**Question.** A singly charged ion sits in the supersaturated layer of a diffusion cloud chamber. The standard Thomson equation gives the droplet a surface tension independent of its radius. Find where this assumption enters, derive the first correction when it is dropped, and evaluate it for a model liquid that stands in for ethanol.

**Premises.** The ion (charge $q$, radius $a$) is at the centre of an incompressible drop of radius $r>a$, molecular volume $v$ and relative permittivity $\varepsilon$. The vapour is ideal, has permittivity $\varepsilon_0$, and its pressure–volume work on the liquid is left out. $S$ is the vapour pressure divided by its saturation value over flat, uncharged liquid. The radius $r$ is the equimolar one, so that the drop has no surface excess of molecules.

**(a) Where the assumption enters**

At fixed $S$ the work of forming the drop is

$$W(r)=-\frac{4\pi r^3}{3v}kT\ln S+4\pi r^2\gamma(r)+\frac{q^2}{8\pi\varepsilon_0}\Big(1-\frac1\varepsilon\Big)\frac1r+\text{const}.$$

The assumption is $\gamma(r)=\gamma$ in the second term. Setting $W'=0$ then gives

$$kT\ln S=\gamma v\Big(\frac2r-\frac{r_c^3}{2r^4}\Big),\qquad r_c^3=\frac{q^2(1-1/\varepsilon)}{16\pi^2\varepsilon_0\gamma}.$$

The right side peaks at $r_c$, where $kT\ln S_{max}=3\gamma v/(2r_c)$. For $1<S<S_{max}$ and an ion with $a<r_s$, as assumed from here on, there is a stable root $r_s<r_c$ and an unstable root $r^*>r_c$.

**(b) First correction**

Let $\gamma(r)=\gamma(1-2\delta/r)$, with constant Tolman length $\delta$, and keep first order in $\delta$. The work gains $-8\pi\gamma\delta r$, so $W'=0$ becomes

$$kT\ln S=\gamma v\Big(\frac2r-\frac{2\delta}{r^2}-\frac{r_c^3}{2r^4}\Big).$$

*Common error:* inserting $\gamma(r)$ into $2\gamma/r$ gives $-4\gamma\delta/r^2$, twice the correct term, because it omits $d\gamma/dr$.

*Threshold.* The peak obeys $r^3-2\delta r^2=r_c^3$, hence $r\approx r_c+2\delta/3$. The uncorrected curve is flat at $r_c$, so the peak height changes by the new term evaluated there:

$$\ln S_{max}\approx\frac{3\gamma v}{2r_ckT}\Big(1-\frac{4\delta}{3r_c}\Big).$$

*Barrier.* Eliminating $S$ with the uncorrected root condition gives

$$\Delta W_0=\frac{4\pi\gamma}{3}\Big[r^{*2}-r_s^2+2r_c^3\Big(\frac1{r^*}-\frac1{r_s}\Big)\Big].$$

Since $W'=0$ at both roots, their displacement contributes at second order, and

$$\Delta W\approx\Delta W_0-8\pi\gamma\delta\,(r^*-r_s).$$

**(c) Size in the chamber**

Given: $T=$ 270 K, $S=$ 2, $q=e$. Assumed for the model liquid: $\gamma=$ 0.024 N/m, $v=$ 0.1 nm³, $\varepsilon=$ 25, $\delta=$ 0.05 nm.

These give $r_c=$ 0.902 nm, $r_s=$ 0.657 nm and $r^*=$ 1.80 nm.

| Quantity | Constant $\gamma$ | First order in $\delta$ | Full solution with $\gamma(1-2\delta/r)$ |
|---|---|---|---|
| $S_{max}$ | 2.92 | 2.69 | 2.70 |
| Barrier$/kT$ | 37.4 | 28.2 | 28.5 |

The correction lowers $\ln S_{max}$ by 7.4 % and the barrier by 25 %. The barrier is the more sensitive quantity here: its first-order change multiplies $e^{-\Delta W/kT}$ by 1.0 × 10⁴. These values belong to the model liquid; with $\delta>0$ both corrections favour nucleation.

How does the correction shift the equilibrium between drop and vapour? The plot shows the $S$ at which $W'=0$ against $r$, for constant $\gamma$ and for $\delta=$ 0.05 nm, with the model liquid at 270 K and the chamber value $S=$ 2 marked. The correction lowers the peak, and the stable and unstable radii at the chamber value move closer together.

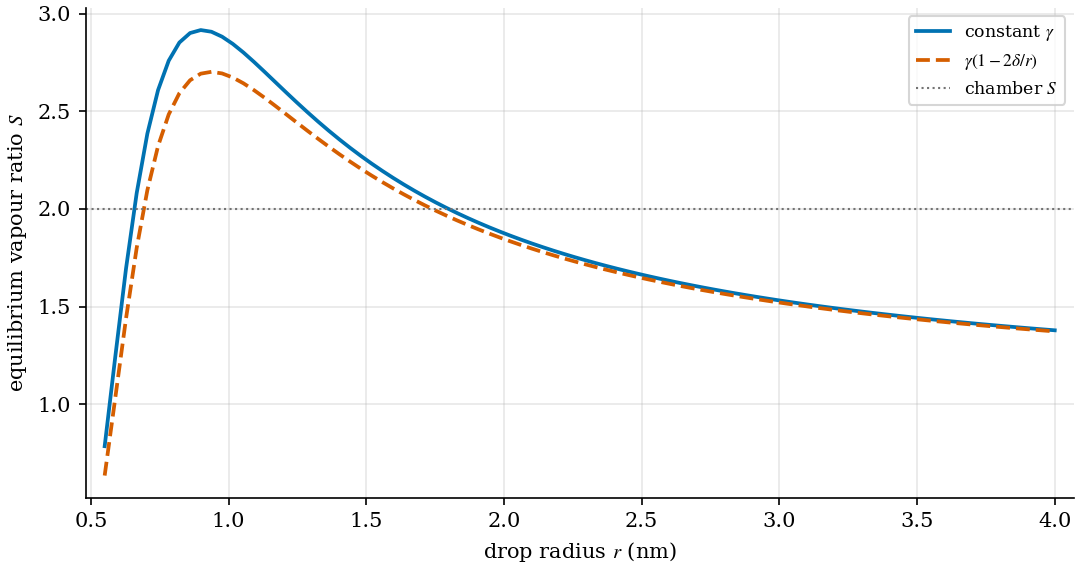

